Dear colleague,

The time that an abrasive aggregate spends under the wafer is set by its height in the slurry film, because its height sets its speed. From this I derive the distribution of residence times in a reference film. I then change one condition at a time and give you the sign and size of each response, first by reasoning and then by calculation.

\paragraph{The reference film.}
The wafer is at rest, face down, at $y=0$. The pad is a smooth rigid plane at $y=h$, with $y$ counted downward, and slides along $x$ at speed $U$. The slurry is a Newtonian liquid of viscosity $\mu$ in steady, laminar, fully developed flow, with no slip and no pressure gradient along the film. The aggregates are dilute, enter at $x=0$ with a concentration uniform across the gap, and leave at $x=L$. Each moves along $x$ with the undisturbed liquid velocity at its centre, and neither sticks nor diffuses. In the reference film they count as points and have the density of the liquid.

With $\eta=y/h$, the velocity and the transit time are
\begin{equation}
u=U\eta,\qquad t=\frac{t_0}{\eta},\qquad t_0=\frac{L}{U}.
\end{equation}
A layer delivers aggregates in proportion to its speed, so the layer $d\eta$ carries the fraction $2\eta\,d\eta$ of the flux. Those leaving with an age above $t$ travelled at $\eta<t_0/t$. Their fraction $S$ and the exit-age density $E=-dS/dt$ are therefore
\begin{equation}\label{eq:rtd}
S(t)=\int_0^{t_0/t}2\eta\,d\eta=\frac{t_0^2}{t^2},\qquad E(t)=\frac{2t_0^2}{t^3}\qquad(t>t_0),
\end{equation}
with $S=1$ and $E=0$ before $t_0$. If you switch the feed to clear liquid at time zero, $S(t)$ is the outflow of aggregates divided by its initial value. The mean, and the second moment taken up to an age $t_m$, are
\begin{equation}\label{eq:mom}
\langle t\rangle=\int_{t_0}^{\infty}tE\,dt=2t_0,\qquad
\int_{t_0}^{t_m}t^2E\,dt=2t_0^2\ln\frac{t_m}{t_0},
\end{equation}
so the variance diverges logarithmically as $t_m\to\infty$.

Two rules guide the reasoning. First, for aggregates that keep their height and fill a band of the gap uniformly, the flux weight cancels the transit time:
\begin{equation}\label{eq:mean}
\langle t\rangle=\frac{\int u\,(L/u)\,dy}{\int u\,dy}=\frac{L}{\bar u},
\end{equation}
where $\bar u$ is the plain average of $u$ over that band. Second, the aggregates that stay longer than $t$ enter in a slow layer on the wafer side of the gap, and the tail $S(t)$ is that layer's share of the entering flux of aggregates.

For numbers I assume a model film with $L=0.1$~m, $U=1$~m/s, $h=50$~$\mu$m and $\mu=0.001$~Pa\,s. Then $t_0=0.100$~s and $\langle t\rangle=0.200$~s. I read the tail at the fixed clock time $t_c=0.8$~s and call $S(t_c)$ the late fraction; its reference value is 1.56\,\%.

For an assumed aggregate radius $a=2.5$~$\mu$m at an assumed temperature $T=300$~K, the Stokes--Einstein diffusivity is $D=k_BT/(6\pi\mu a)=0.0879$~$\mu$m$^2$/s. The Brownian displacement $\sqrt{2Dt}$, divided by the height $ht_0/t$ of the streamline with transit time $t$, is $(t/t_D)^{3/2}$, where
\begin{equation}
t_D=\left(\frac{h^2t_0^2}{2D}\right)^{1/3}=5.22\ \mathrm{s}.
\end{equation}
At $t_c$ this ratio is 0.060. That is the sense in which diffusion is slow here; all the formulas below take $D=0$.

\paragraph{Double the pad speed.}
Every streamline runs twice as fast and keeps its share of the flux, so every age halves, and the mean with it. The late fraction should fall by more. The layer that is late at $t_c$ becomes half as thick while the speeds within it, from zero to $L/t_c$, stay the same. Its flux thus halves while the total flux doubles, which gives a factor of four.

Equations \eqref{eq:rtd} and \eqref{eq:mom} give
\begin{equation}
\langle t\rangle=\frac{2L}{U},\qquad S(t_c)=\left(\frac{L}{Ut_c}\right)^2 .
\end{equation}
The mean drops to 0.100~s and the late fraction to 0.391\,\%. Halving $L$ has the same effect on both. The length of pad that passes during a mean residence, $U\langle t\rangle=2L$, is independent of the speed.

\paragraph{Double the film thickness.}
Expect no change. The gap holds twice as much slurry, but the pad drags twice as much through it. The late layer doubles in thickness with the same speeds inside it, so its flux doubles in step with the total.

In numbers, the flow per unit width, $Uh/2$, rises from 25 to 50~mm$^2$/s, and the late layer, $ht_0/t_c$, from 6.25 to 12.5~$\mu$m. Since $h$ is absent from Eq.~\eqref{eq:rtd}, the whole distribution stays as it was.

\paragraph{Apply a pressure drop.}
Hold the gap fixed and let the inlet pressure exceed the outlet pressure by $\Delta P$. The momentum balance $\mu\,d^2u/dy^2=-\Delta P/L$ adds a parabola to the linear profile:
\begin{equation}
u=U\left[\eta+p\,\eta(1-\eta)\right],\qquad p=\frac{h^2\Delta P}{2\mu UL}.
\end{equation}
I take $|p|<1$, so that $u$ still rises monotonically from wafer to pad. A positive $p$ speeds up every interior streamline and must shorten the mean. The parabola averages to $Up/6$, a fraction $p/3$ of $U/2$, so the mean should fall by about the fraction $p/3$. The shear rate at the wafer rises by the larger fraction $p$. The thickness and the flux of a thin late layer are inversely proportional to that shear rate, and the total flux has grown by $p/3$. The tail should therefore fall by about $4p/3$, four times the response of the mean.

For the calculation, $\bar u=U(3+p)/6$ in Eq.~\eqref{eq:mean} gives
\begin{equation}
\langle t\rangle=\frac{6t_0}{3+p}.
\end{equation}
The streamline with transit time $t$ solves $u(\eta_t)=L/t$, and integrating the flux from the wafer to it gives
\begin{equation}
\eta_t=\frac{2t_0/t}{1+p+\sqrt{(1+p)^2-4p\,t_0/t}},\qquad
S=\frac{3(1+p)\eta_t^2-2p\,\eta_t^3}{3+p}.
\end{equation}
At long times this becomes
\begin{equation}
S\simeq\frac{3}{(1+p)(3+p)}\,\frac{t_0^2}{t^2}.
\end{equation}
The prefactor is $1-4p/3$ to first order in $p$, as argued. The power of $t$ is unchanged, so the variance still diverges logarithmically.

With $\Delta P=20$~kPa we have $p=0.250$. The mean falls by 7.7\,\% and the late fraction by 24\,\% of its reference value. Reversing the pressure drop raises them by 9.1\,\% and 36\,\%. Because $p\propto h^2$, the distribution does depend on the film thickness once you hold a nonzero pressure drop fixed.

\paragraph{Give the aggregates their size.}
Return to $\Delta P=0$ and let the aggregates be spheres of radius $a$. Their centres enter uniformly in the band $\epsilon\le\eta\le1-\epsilon$, with $\epsilon=a/h<1/2$, and still move with the undisturbed liquid. Excluding the slowest layer suggests a shorter mean, but an equally thick fast layer is excluded at the pad. The band is symmetric about the midplane, so $\bar u=U/2$ and by Eq.~\eqref{eq:mean} the mean does not move. The tail, however, now ends at $t_0/\epsilon$, and the variance becomes finite. By Eq.~\eqref{eq:mom}, doubling a small radius should lower it by $2t_0^2\ln2=1.39\,t_0^2$.

The flux weight is now $2\eta\,d\eta/(1-2\epsilon)$. For ages between $t_0/(1-\epsilon)$ and $t_0/\epsilon$,
\begin{equation}\label{eq:size}
E=\frac{2t_0^2}{(1-2\epsilon)\,t^3},\qquad
S=\frac{(t_0/t)^2-\epsilon^2}{1-2\epsilon}.
\end{equation}
Integration between these limits gives $\langle t\rangle=2t_0$ and the variance
\begin{equation}
\sigma^2=t_0^2\left[\frac{2}{1-2\epsilon}\ln\frac{1-\epsilon}{\epsilon}-4\right].
\end{equation}
Our radius gives $\epsilon=0.050$ and $\sigma=0.159$~s; twice that radius gives $\sigma=0.122$~s. The variance falls by $1.05\,t_0^2$, somewhat less than the estimate, which is the limit of this difference as $\epsilon\to0$.

The sign of the change in $S$ depends on when you read it. Subtracting Eq.~\eqref{eq:rtd} from Eq.~\eqref{eq:size} leaves $\epsilon\,[2(t_0/t)^2-\epsilon]/(1-2\epsilon)$, which changes from positive to negative at $t=t_0\sqrt{2/\epsilon}$, here 0.632~s. Before that time the loss of fast aggregates dominates, and after it the loss of slow ones. Our $t_c$ lies after it, so the late fraction falls, to 1.46\,\% for radius $a$ and to 0.703\,\% for radius $2a$. Size enters through $a/h$, so halving the film thickness acts on the distribution as doubling the radius does.

\paragraph{Let the aggregates settle.}
Return to points that fill the whole gap, but give them a density excess $\Delta\rho>0$ over the liquid. I take them to sink at the Stokes speed $w$ at every height, and to ride on the pad at speed $U$ once they reach it. With $g$ the gravitational acceleration, define
\begin{equation}
w=\frac{2\,\Delta\rho\,g\,a^2}{9\mu},\qquad s=\frac{wt_0}{h},
\end{equation}
and take $s<1/2$. Each aggregate sinks into faster liquid, so the mean must fall. One that enters at height $\eta_0$ would have stayed for $t_0/\eta_0$, and in that time it sinks by $s/\eta_0$, which is comparable with $\eta_0$ itself when $\eta_0\sim\sqrt s$. Aggregates entering this close to the wafer carry a flux fraction of order $s$ and lose a time of order $t_0/\sqrt s$. The mean should therefore fall by an amount of order $t_0\sqrt s$, which for small $s$ exceeds a linear response.

With $\tau=t/t_0$, the path is $\eta=\eta_0+s\tau$ and $x/L=\eta_0\tau+s\tau^2/2$. It reaches $x=L$ at the height $\sqrt{\eta_0^2+2s}$, so aggregates with $\eta_0\le\eta_*=\sqrt{1-2s}$ leave before landing. The others land at $\tau=(1-\eta_0)/s$, having covered the fraction $(1-\eta_0^2)/(2s)$ of $L$, and ride the rest of the way. The exit age, in units of $t_0$, is
\begin{equation}
\tau_e=\begin{cases}
\left(\sqrt{\eta_0^2+2s}-\eta_0\right)/s, & \eta_0\le\eta_*,\\[4pt]
1+(1-\eta_0)^2/(2s), & \eta_0>\eta_*.
\end{cases}
\end{equation}
No aggregate is lost, so the weight remains the entering flux $2\eta_0\,d\eta_0$. The first branch contributes $2[1-(2s)^{3/2}-\eta_*^3]/(3s)$ to the mean of $\tau_e$, and the second $2+s-2(1-\eta_*^3)/(3s)$. Their sum gives
\begin{equation}
\langle t\rangle=t_0\left(2-\frac43\sqrt{2s}+s\right),
\end{equation}
with the predicted square root. Since $\tau_e$ decreases with $\eta_0$, $S$ is the square of the entry height that belongs to the age $t$. On the first branch this is
\begin{equation}
S=\left(\frac{t_0}{t}-\frac{s\,t}{2t_0}\right)^2,
\end{equation}
which reaches zero at the longest age, $t_0\sqrt{2/s}$. Settling thus also makes the variance finite.

For an assumed $\Delta\rho=200$~kg/m$^3$ and $g=9.81$~m/s$^2$, the settling speed is 2.73~$\mu$m/s. In the time $t_0$ an aggregate sinks through 0.55\,\% of the gap, yet the mean falls by 6.7\,\%, more than ten times that fraction. The late fraction drops to 1.07\,\%. Doubling $\Delta\rho$ lowers the mean by 9.3\,\% of the reference value, which is 1.39 times the first drop, close to $\sqrt2$.

\paragraph{Telling the changes apart.}
Each row below differs from the reference film in the one condition named, and all values belong to the assumed model.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & Mean (s) & Late fraction (\%) & Longest age (s)\\
\hline
None & 0.200 & 1.56 & unbounded\\
Speed doubled & 0.100 & 0.391 & unbounded\\
Thickness doubled & 0.200 & 1.56 & unbounded\\
Pressure drop along the flow & 0.185 & 1.19 & unbounded\\
Pressure drop reversed & 0.218 & 2.12 & unbounded\\
Radius $a$ & 0.200 & 1.46 & 2\\
Radius $2a$ & 0.200 & 0.703 & 1\\
Settling & 0.187 & 1.07 & 1.92\\
\hline
\end{tabular}
\end{center}

If you plot $\ln S$ at a fixed time $t\gg t_0$ against $\ln\langle t\rangle$, a change of speed moves the point along a line of slope 2, a small pressure drop moves it along a line of slope 4, and a change of size without settling moves it vertically. Finite size and settling both end the tail, and for our numbers they end it at ages within a tenth of each other. The mean separates them: exclusion from the walls leaves it at $2L/U$, while settling lowers it.

To extend the comparison at $t_c$ to other ages, I plot $S(t)$ for the changes in the table, divided by the reference result $t_0^2/t^2$ with $t_0=0.100$~s. Speed and pressure keep the power of the tail, so their curves level off: at $1/4$ for the doubled speed, and toward 0.738 and 1.45 for $p=\pm0.250$. Finite size first lifts $S$ above the reference and then ends the tail, at 2~s for radius $a$ and 1~s for radius $2a$, whereas settling lowers $S$ at every age beyond $t_0$ and ends the tail at 1.92~s.

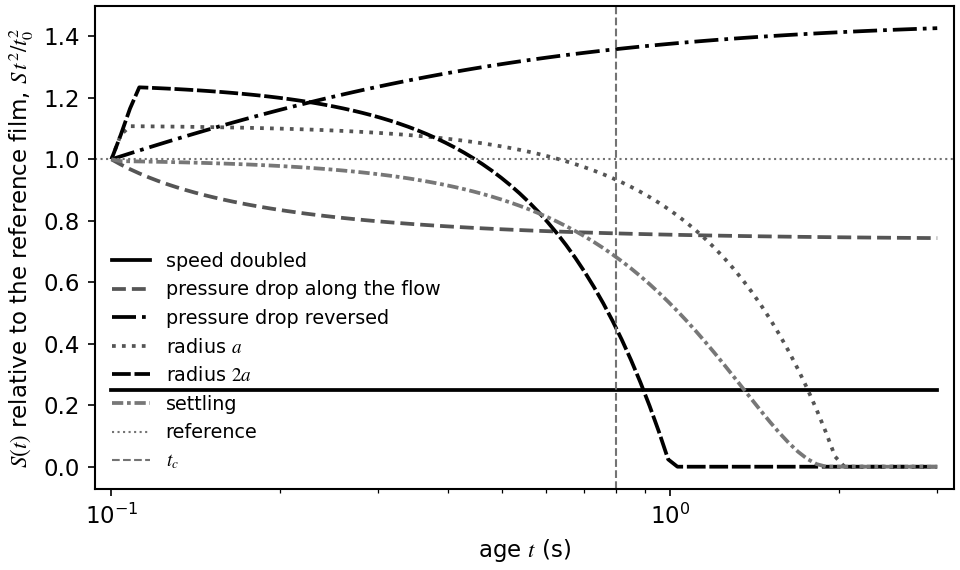

With best regards